Upper bake temperature set by uncatalysed deprotection

Statement

Let the protecting groups of a chemically amplified resist be removed during the post-exposure bake by two parallel first-order channels, with rates

k₀ = A₀ exp(−E₀/RT) (thermal),
k_c H = A_c H exp(−E_c/RT) (acid-catalysed).

Here T is the absolute temperature and R the gas constant. H is the acid concentration divided by the initial concentration of photoacid generator, so both prefactors are inverse times. The premises are that the prefactors and activation energies are constants with E₀ > E_c > 0, that T is constant for the bake time t, that H is constant in the exposed region, and that the dark region holds no acid.

The conversion exponent of a region is −ln M, where M is the fraction of groups still protected. A bake is called admissible if the exposed exponent is at least L and the dark exponent is at most ε, with 0 < ε < L. Define

ΔE = E₀ − E_c, Θ = ΔE/R, n = E₀/ΔE,
a = A₀/(A_c H), x = ε/L, Λ = ln[a(1/x − 1)].

If Λ > 0, an admissible bake time exists if and only if

T ≤ T_max = Θ/Λ = (E₀ − E_c) / {R ln[(A₀/(A_c H))(L/ε − 1)]}. (1)

The shortest admissible bake takes place at T_max and lasts

t_min = (ε/A₀) exp(nΛ) = [(L − ε)/(A_c H)] exp(E_c Λ/ΔE). (2)

If Λ ≤ 0, an admissible time exists at every temperature.

Proof

In the exposed region dM/dt = −(k₀ + k_c H)M with M = 1 at the start, so the exponent is (k₀ + k_c H)t. In the dark region it is k₀t. The two requirements are therefore

L/(k₀ + k_c H) ≤ t ≤ ε/k₀. (3)

This interval is non-empty if and only if k_c H/k₀ ≥ 1/x − 1. Since k_c H/k₀ = exp(Θ/T)/a, the condition is Θ/T ≥ Λ. It holds at every T when Λ ≤ 0 and gives (1) when Λ > 0.

The lower end of (3) falls as T rises, so the shortest bake lies at T_max, where the two ends meet. There k₀t = ε and k_c Ht = L − ε. Inserting 1/(RT_max) = Λ/ΔE in these two relations gives the two forms of (2).

At a prescribed time with A₀t > ε, the dark requirement reads T ≤ E₀/[R ln(A₀t/ε)]. This bound equals T_max at t = t_min and is lower for longer bakes.

Dimensional analysis

The dimensional parameters are two rates, A₀ and A_c H, and two temperatures, E₀/R and E_c/R. They form two independent dimensionless groups, a and n. Hence T_max/Θ and A₀t_min are functions of a, n, L and ε.

Two further reductions apply to the temperature. A common factor in L and ε is absorbed by the bake time, which leaves their ratio x. The existence of a time in (3) depends on the ratio of the rates, which does not contain n. Thus T_max/Θ is a function of a and x. Differentiating (1) gives

∂ln T_max/∂ln H = 1/Λ,
∂ln T_max/∂ln ε = −∂ln T_max/∂ln L = 1/[Λ(1 − x)].

The dark allowance and the required conversion

Strict limit, x → 0, reached by small ε or large L. Put Λ₀ = ln(a/x). Then Λ = Λ₀ + ln(1 − x) = Λ₀ − x + O(x²), and

T_max = (Θ/Λ₀)[1 + x/Λ₀ + O(x²)]. (4)

The first form of (2) is (L/A₀)aⁿ x^(1−n) (1 − x)ⁿ, so

t_min = (L/A₀) aⁿ x^(1−n) [1 − nx + O(x²)]. (5)

As ε → 0 at fixed L, the ceiling falls as an inverse logarithm, while the time grows as ε^(−E_c/ΔE).

Crossover, x = 1/2. For a > 1 the two channels have equal rates at T_eq = Θ/ln a, and

1/T_max − 1/T_eq = ln(1/x − 1)/Θ.

The ceiling lies below T_eq for x < 1/2 and above it for x > 1/2.

Loose limit. Λ vanishes at x_c = a/(1 + a), which is the thermal share of the total rate as T → ∞. Put δ = (x_c − x)/[x_c(1 − x_c)]. Then

Λ = ln(1 + x_c δ) − ln[1 − (1 − x_c)δ] = δ + (1 − 2x_c)δ²/2 + O(δ³),

and inversion gives

T_max = Θ[1/δ + x_c − 1/2 + O(δ)].

The ceiling diverges as x rises to x_c and is absent beyond it.

Acid, prefactors and dose

With H_c = (A₀/A_c)(L/ε − 1), the logarithm is Λ = ln(H_c/H). Raising A_c or lowering A₀ by some factor therefore shifts T_max as much as raising H by that factor. Let the generator be converted by first-order exposure, H = 1 − exp(−y), where y = CD, D is the dose and C the exposure constant.

Low dose, y → 0. Here ln H = ln y − y/2 + O(y²). With Λ₁ = ln(H_c/y),

T_max = (Θ/Λ₁)[1 − y/(2Λ₁) + O(y²)]. (6)

By (2), t_min is proportional to H^(−n), and so to D^(−n)[1 + ny/2 + O(y²)].

High dose, y → ∞, with H_c > 1. Here ln H = −exp(−y) + O(exp(−2y)), so

T_max = T_sat[1 − exp(−y)/ln H_c + O(exp(−2y))], T_sat = Θ/ln H_c. (7)

No dose lifts the ceiling above T_sat. The leading terms of (6) and (7) cross at y = 1, that is at D = 1/C.

If H_c < 1, the ceiling disappears at a finite dose. Writing H = H_c(1 − u) gives Λ = u + u²/2 + O(u³) and T_max = Θ[1/u − 1/2 + O(u)].

The activation-energy gap

At fixed prefactors and fixed E_c, T_max is proportional to ΔE. Put t_∞ = (L − ε)/(A_c H), so that ln(t_min/t_∞) = E_c Λ/ΔE by (2). As ΔE → 0, the ceiling goes to zero and the time diverges exponentially in 1/ΔE. For a large gap,

t_min = t_∞[1 + E_c Λ/ΔE + O(ΔE⁻²)].

The crossover lies at ΔE = E_c Λ, where RT_max = E_c.

A limit on bake time

Let Λ > 0 and require t ≤ t_b. An admissible bake then exists if and only if t_min ≤ t_b. The usable temperatures run from T_low, the root of k₀ + k_c H = L/t_b, up to T_max. Solving (ε/A₀)(H_c/H)ⁿ ≤ t_b for H gives

H ≥ H_min = [(L − ε)/(A_c t_b)] (A₀t_b/ε)^(E_c/E₀). (8)

H_min rises as ε falls. If H_min < 1, the least dose is −ln(1 − H_min)/C. If H_min ≥ 1, no dose suffices.

Numbers for a model EUV resist

The assumed parameters are A₀ = 10¹³ s⁻¹, E₀ = 130 kJ/mol, A_c = 10⁸ s⁻¹, E_c = 70 kJ/mol and C = 0.02 cm²/mJ. The dark film, of thickness d, is assumed to lose bd(1 − M), with an assumed b = 0.5. An allowed loss Δd then corresponds to ε = −ln[1 − Δd/(bd)]. All results below belong to this model.

Take d = 30 nm, Δd = 0.15 nm, D = 30 mJ/cm², t_b = 90 s and a required deprotected fraction of 0.9. Then L = 2.30, ε = 0.0101, H = 0.451, Θ = 7216 K and Λ = 17.74. Equations (1) and (2) give

T_max = 406.8 K, t_min = 49.4 s.

The time limit sets T_low = 395.4 K, leaving a window of 11.4 K.

With x = 0.00436, the resist is in the strict regime. The correction term in (4) is 0.10 K, and the ceiling lies below T_eq = 586 K.

The dose is below the crossover of 50 mJ/cm², and (6) gives 406.4 K. Since H_c = 2.28 × 10⁷ exceeds 1, a ceiling exists at every dose, with T_sat = 425.9 K. The ratio E_c Λ/ΔE = 20.7 places the resist on the small-gap side.

Changing the allowed loss at the same dose gives:

Δd (nm) | ε | T_max (K) | t_min (s) | H_min
1.5 | 0.105 | 470.2 | 2.91 | 0.0925
0.15 | 0.0101 | 406.8 | 49.4 | 0.342
0.015 | 0.00100 | 359.9 | 735 | 1.19

From the second row to the third, the ceiling drops by 46.9 K and the shortest bake lengthens by a factor of 14.9. The leading term of (5) gives 14.8 for this factor.

Which bake temperatures and times are admissible in these two cases? The plot shows the two ends of (3) at D = 30 mJ/cm²: the time must lie above L/(k₀ + k_c H) and below ε/k₀, which is drawn for Δd = 0.15 nm (second row) and 0.015 nm (third row). The interval closes where the curves cross, at T_max = 406.8 K and a time below t_b = 90 s for the second row, but at 359.9 K and a time well above t_b for the third.

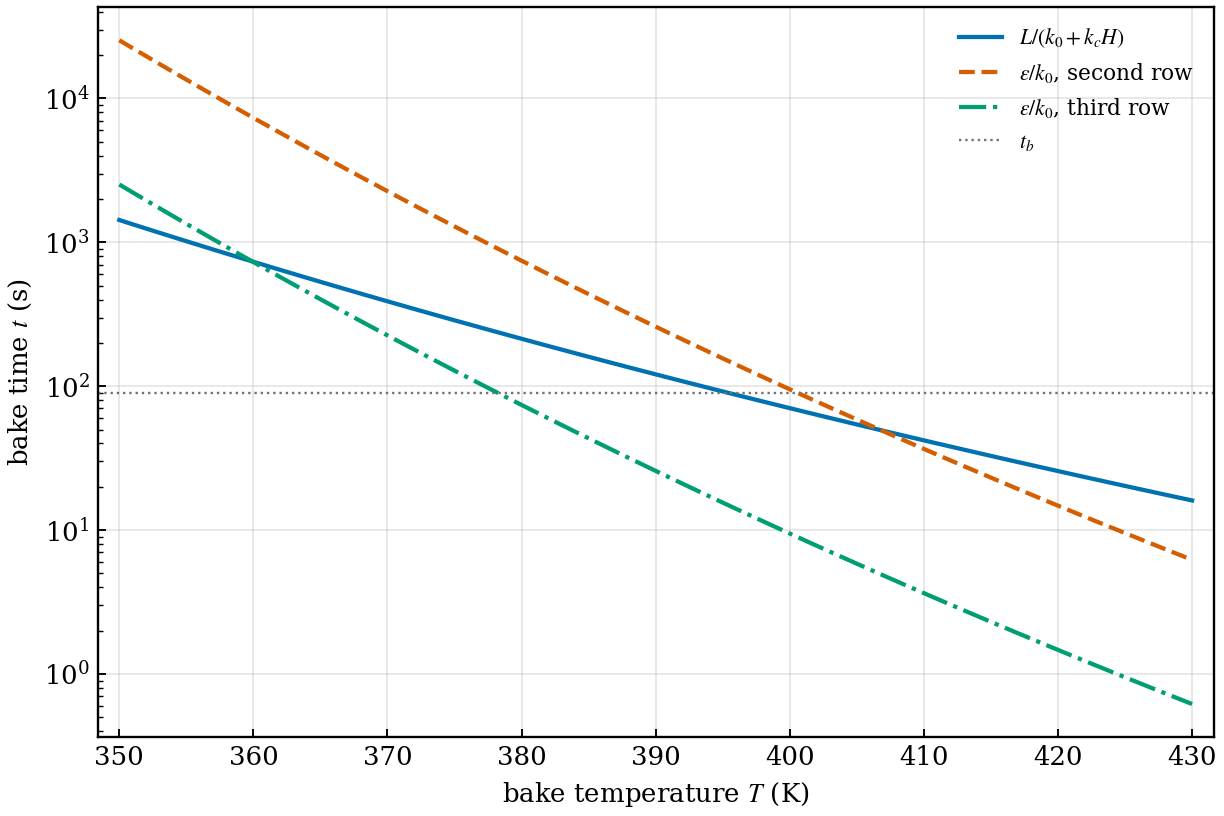

The second row can be met within t_b at any dose of at least 20.9 mJ/cm². The third has H_min > 1 and cannot be met within t_b at any dose. Setting H_min = 1 in (8) locates the boundary: the allowed dark loss must exceed 0.021 nm.